# Can ring-oscillator frequencies give the best number of stacked sheets, and the resistances behind it?

I have six fan-out-of-three ring oscillators of $M=101$ stages, built from transistors with $N=1$ to $6$ stacked sheets. Each stage drives the next stage and two side inverters, which are resized from ring to ring to hold the total fan-out load fixed. The values are made for this exercise and rounded as data are.

| $N$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $f$ (MHz) | 710 | 899 | 947 | 935 | 899 | 864 |

The supply charge per stage and period, divided by the supply voltage, is $C_1=1.06$ fF for $N=1$ and $C_6=1.79$ fF for $N=6$. All errors are independent, with relative standard deviations $\epsilon=0.3$% for the frequencies and $\eta=1$% for the capacitances, rounding included.

Which $N$ is optimal, how well is it known, and can I recover the device parameters?

## Answer

**The model**

Assume that pull-up and pull-down both have resistance $r/N+R_0$: $N$ sheets of resistance $r$ in parallel, in series with a shared access resistance $R_0$. The output node has capacitance $C_L+Nc$, with $C_L$ the fixed load and $c$ the self-capacitance per sheet. All four parameters are positive and independent of $N$ and voltage.

Let each stage switch abruptly when its input crosses half the supply. Its output relaxes exponentially from one rail toward the other with time constant $\tau$, reaching half the supply after $\tau\ln2$. A period contains two transitions per stage, so

$$\frac{1}{2Mf\ln 2}=\tau=\Big(\frac rN+R_0\Big)(C_L+Nc)=\frac AN+B+DN,\tag{1}$$

$$A=rC_L,\qquad B=rc+R_0C_L,\qquad D=R_0c.$$

Completing the square gives $\tau=B+2\sqrt{AD}+\big(\sqrt{A/N}-\sqrt{DN}\big)^2$. For continuous $N$ the minimum lies where the last bracket vanishes:

$$N^*=\sqrt{\frac AD}=\sqrt{\frac{rC_L}{R_0c}},\qquad \tau^*=B+2\sqrt{AD}=\Big(\sqrt{rc}+\sqrt{R_0C_L}\Big)^2.\tag{2}$$

**Fitting the frequencies**

Equation (1) is linear in $p=(A,B,D)^T$. Work to first order in the errors, so that the time constant $\tau_i$ of ring $i$ has standard error $\sigma_i=\epsilon\tau_i$, and treat the $\sigma_i$ as fixed weights. Give the matrix $X$ the rows $(1/N_i,\,1,\,N_i)/\sigma_i$ and put $y_i=\tau_i/\sigma_i$. Minimising $\chi^2=|Xp-y|^2$ gives

$$p=VX^Ty,\qquad V=(X^TX)^{-1}.$$

The errors of $y$ have unit covariance, so the covariance of $p$ is $VX^TXV=V$. Any derived quantity with $\delta q=g^T\delta p$ then has variance $g^TVg$. The data give

$$A=5.36\pm0.08\ \text{ps},\quad B=4.17\pm0.07\ \text{ps},\quad D=0.535\pm0.012\ \text{ps},$$

with $\chi^2=3.5$ for three degrees of freedom. The correlation coefficient of $A$ and $D$ is $\rho=0.86$.

**The optimum and its error**

Differentiating (2),

$$\frac{\delta N^*}{N^*}=\frac12\Big(\frac{\delta A}{A}-\frac{\delta D}{D}\Big),\qquad \delta\tau^*=\frac{\delta A}{N^*}+\delta B+N^*\delta D.\tag{3}$$

With the relative errors $s_A=\sigma_A/A$ and $s_D=\sigma_D/D$, the first relation becomes

$$\frac{\sigma_{N^*}}{N^*}=\frac12\sqrt{s_A^2+s_D^2-2\rho s_As_D}.$$

The results are

$$N^*=3.16\pm0.02,\qquad \tau^*=7.558\pm0.014\ \text{ps},$$

and the least stage delay is $\tau^*\ln2=5.24$ ps. The positively correlated errors of $A$ and $D$ partly cancel in their ratio: dropping $\rho$ would inflate the error of $N^*$ to 0.04.

For whole numbers of sheets, $\tau(n+1)-\tau(n)=D-A/[n(n+1)]$, so $n$ is best when $n(n-1)<N^{*2}<n(n+1)$. **Three sheets are optimal**, and the nearer boundary, $\sqrt{12}$, is 15 standard errors away.

The number of sheets $N$ varies continuously in the plot, which compares (1), at the fitted $A$, $B$ and $D$, with the six time constants obtained from the frequencies. The falling part $A/N+B$ and the rising part $B+DN$ cross at $N^*=3.16$, where $\tau$ is least. The minimum is shallow on the side of more sheets: the ring with four has a time constant only 1.3% above that of the ring with three.

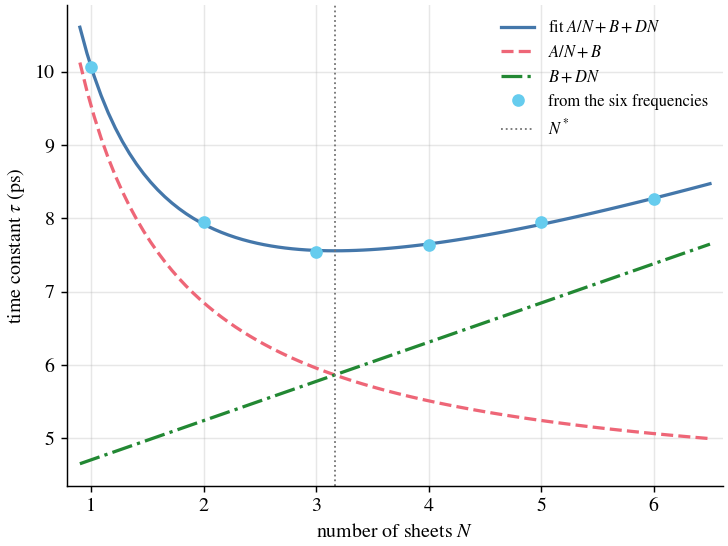

**What the frequencies leave open**

Multiplying both resistances by a factor and dividing both capacitances by it leaves (1) unchanged, so the frequencies do not fix the resistance scale.

There is also a twofold ambiguity. The products $rc$ and $R_0C_L$ have sum $B$ and product $AD$, so they are the roots of $x^2-Bx+AD=0$:

$$x_\pm=\frac{B\pm\Delta}{2},\qquad \Delta=\sqrt{B^2-4AD}.$$

Either assignment of the roots gives the same frequencies. Differentiating the quadratic and using $2x_\pm-B=\pm\Delta$,

$$\delta x_\pm=\pm\frac{x_\pm\,\delta B-D\,\delta A-A\,\delta D}{\Delta}.$$

These first-order errors diverge as the two products approach each other, whereas (3) contains no $\Delta$. Here $x_+=3.30\pm0.14$ ps and $x_-=0.87\pm0.07$ ps. The same data thus fix $N^*$ to 0.6% but $x_-$ to 8%.

**Adding the supply charge**

Assume full voltage swing, no leakage or short-circuit current, and that the side inverters run from a separate supply, whose charge is not counted. Each ring node is charged once per period, so $C_N=C_L+Nc$, and

$$c=\frac{C_6-C_1}{5},\qquad C_L=\frac{6C_1-C_6}{5},$$

$$\sigma_c=\frac{\eta}{5}\sqrt{C_1^2+C_6^2},\qquad \sigma_{C_L}=\frac{\eta}{5}\sqrt{36C_1^2+C_6^2}.$$

Then $r=A/C_L$ and $R_0=D/c$. In each quotient the numerator and denominator come from independent data, so their relative errors add in quadrature.

| Model parameter | Inferred value |
|---|---|
| $C_L$ | 0.914 ± 0.013 fF |
| $c$ | 0.146 ± 0.004 fF |
| $r$ | 5.86 ± 0.12 kΩ |
| $R_0$ | 3.67 ± 0.13 kΩ |

These values give $rc=0.86$ ps and $R_0C_L=3.35$ ps, which match $x_-$ and $x_+$ respectively within the errors of those roots. Since $B$ was not used to obtain them, the match checks the model. It also settles the assignment: the larger term of $B$ is the shared access resistance charging the fixed load.